**Lecturer:** A tungsten line of width $w$ = 20 nm ends under a TiN-lined contact of length $l$ = 40 nm. A current $I$ enters the line and leaves through the contact. The voltage between line and contact, divided by $I$, is $R_f$ = 18.6 Ω at the leading edge and $R_e$ = 9.7 Ω at the far end, where the voltage tap draws no current. These readings are made for the exercise and rounded. Each has an independent standard uncertainty of 0.1 Ω; take $w$ and $l$ as exact. Find the line's sheet resistance $R_s$ and the specific interface resistance $r_c$, liner included.

**Student:** Why two readings? The current spreads over the area $wl$, so $r_c=R_f\,wl$.

**Lecturer:** A uniform current density $J$ with uniform $r_c$ gives a uniform voltage $r_cJ$, hence $R_f=R_e$. The readings contradict that. Instead, take an equipotential contact, uniform $R_s$ and $r_c$, and a line potential $V(x)$, relative to the contact, that varies along the line alone. With $x$ measured from the leading edge and $i(x)$ the current left in the line,

$$\frac{dV}{dx}=-\frac{R_s}{w}\,i,\qquad \frac{di}{dx}=-\frac{w}{r_c}\,V .$$

So $V''=V/L_T^2$ with $L_T=\sqrt{r_c/R_s}$. Since $i(l)=0$, $V=V(l)\cosh[(l-x)/L_T]$. Setting $i(0)=I$ and $u=l/L_T$ gives

$$R_f=\frac{\sqrt{R_sr_c}}{w}\coth u,\qquad R_e=\frac{\sqrt{R_sr_c}}{w\,\sinh u}.$$

**Student:** Two unknowns inside hyperbolic functions. That needs a numerical fit.

**Lecturer:** Divide the two, then subtract their squares:

$$u=\operatorname{arcosh}\frac{R_f}{R_e},\qquad Z\equiv\sqrt{R_sr_c}=w\sqrt{R_f^2-R_e^2}.$$

Then $L_T=l/u$, $R_s=Z/L_T$ and $r_c=ZL_T$. The data give $u$ = 1.27 and $L_T$ = 31.5 nm, so $R_s$ = 10.1 Ω per square and $r_c$ = 0.01001 Ω µm².

**Student:** The readings are uncertain by 0.54% and 1.0%. Surely neither result is worse than the poorer reading.

**Lecturer:** Differentiate. With $\delta_f=dR_f/R_f$ and $\delta_e=dR_e/R_e$,

$$du=\coth u\,(\delta_f-\delta_e),\qquad \frac{dZ}{Z}=\coth^2u\;\delta_f-\frac{\delta_e}{\sinh^2u}.$$

Because $R_s=Zu/l$ and $r_c=Zl/u$,

$$\frac{dR_s}{R_s}=\frac{dZ}{Z}+\frac{du}{u},\qquad \frac{dr_c}{r_c}=\frac{dZ}{Z}-\frac{du}{u}.$$

Collect the coefficients of $\delta_f$ and $\delta_e$ before adding in quadrature, since $Z$ and $u$ share both errors:

| | coefficient of $\delta_f$ | coefficient of $\delta_e$ | standard uncertainty |
|---|---|---|---|
| $R_s$ | 2.30 | −1.30 | 1.8% |
| $r_c$ | 0.449 | 0.551 | 0.62% |

To first order, $R_s$ is therefore less certain than either reading, while $r_c$ is more certain than $R_e$.

**Student:** And the crowding? Can I get that without another measurement?

**Lecturer:** Yes. The leading-edge density is $IR_f/r_c$ and the mean is $I/(wl)$. Their ratio is

$$\kappa=\frac{R_f\,wl}{r_c}=u\coth u,\qquad d\kappa=\left(\coth u-\frac{u}{\sinh^2u}\right)du .$$

This gives $\kappa$ = 1.486 ± 0.010. Your first formula, $r_c=R_f\,wl$, overestimates $r_c$ by exactly this factor.

$R_f$ levels off as the contact gets longer, while $R_e$ keeps falling towards zero; only for short contacts do both approach the uniform-current value $r_c/(wl)$. Here the contact length $l$ is varied, with $w$ = 20 nm and the values of $R_s$ and $r_c$ found above held fixed. At each length, $\kappa$ is the ratio of the $R_f$ curve to the uniform-current curve, and the vertical line marks our contact at 40 nm.

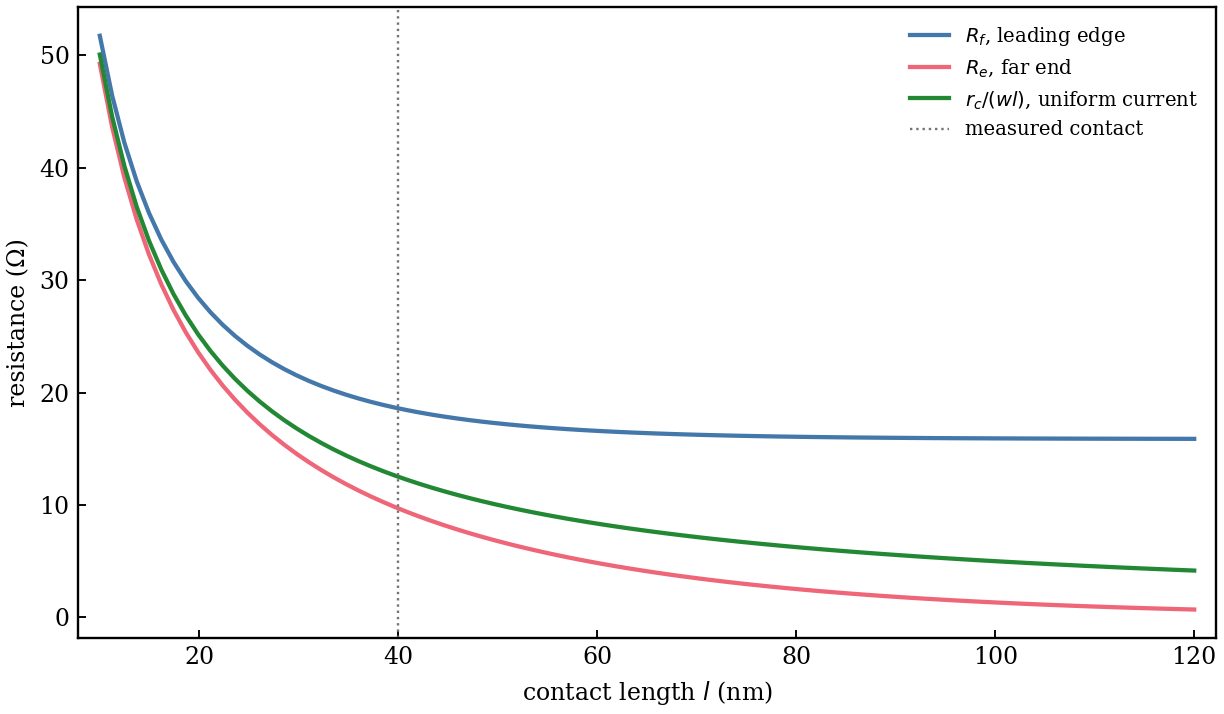

